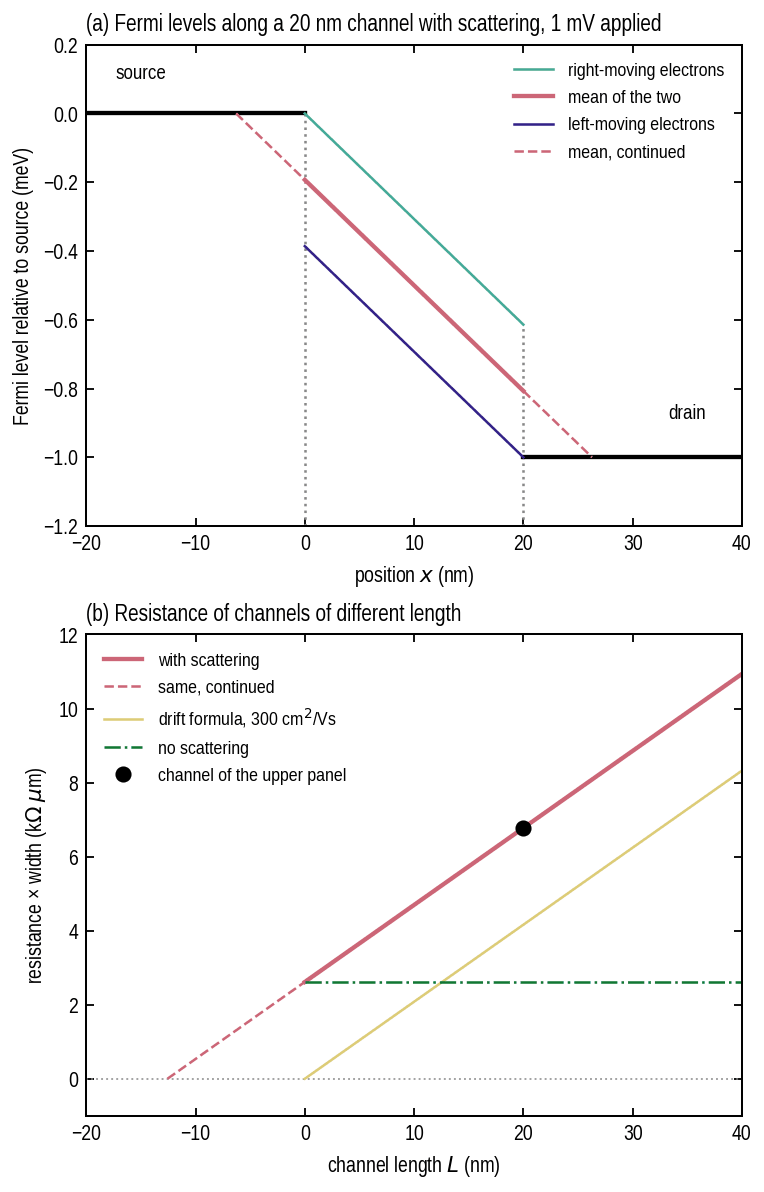

The effective mass, usually obtained from cyclotron resonance, can also be estimated from a voltage profile and a resistance. The figure shows a one-speed flux model of a silicon-like channel at 300 K, with a flat band edge, ideal contacts and a nondegenerate sheet density $n_s=10^{11}$ cm⁻².

**Readings.** In (a), the thick salmon line starts $0.19\pm0.01$ meV below the source level, and an equal step closes the profile at the drain. In (b), the black dot lies at $6.8\pm0.1$ kΩ µm.

**Ballistic share.** The same current crosses the steps and the sloping interior, so voltage divides as resistance does. With 1 mV applied, the two steps account for

$$R_BW=2\times0.19\times6.8\approx2.58\ \text{kΩ µm}.$$

A series of channel lengths must give the same value: follow the solid salmon line in (b) down to $L=0$ and see which other line it meets there.

**Mass.** This remainder reflects the finite rate at which thermal reservoirs inject electrons. For Boltzmann statistics and an isotropic mass $m$,

$$R_BW=\frac{\sqrt{2\pi mkT}}{q^2n_s}\quad\Rightarrow\quad m=\frac{(q^2n_sR_BW)^2}{2\pi kT}\approx1.7\times10^{-31}\ \text{kg},$$

or $m=(0.19\pm0.02)\,m_0$. The reading errors, 5% for the step and 1.5% for the dot, combine to 5.5% and double on squaring. The model was built with $0.19\,m_0$, so the agreement checks the route, not silicon.

The backscattering length has dropped out: scattering tilts the interior of the profile, while the mass sits in the steps. In an experiment the density would need equal care, since a 10% error in $n_s$ shifts $m$ by about 20%. An unsubtracted contact resistance of 0.2 kΩ µm, if included in the steps, would raise the inferred mass by 16%.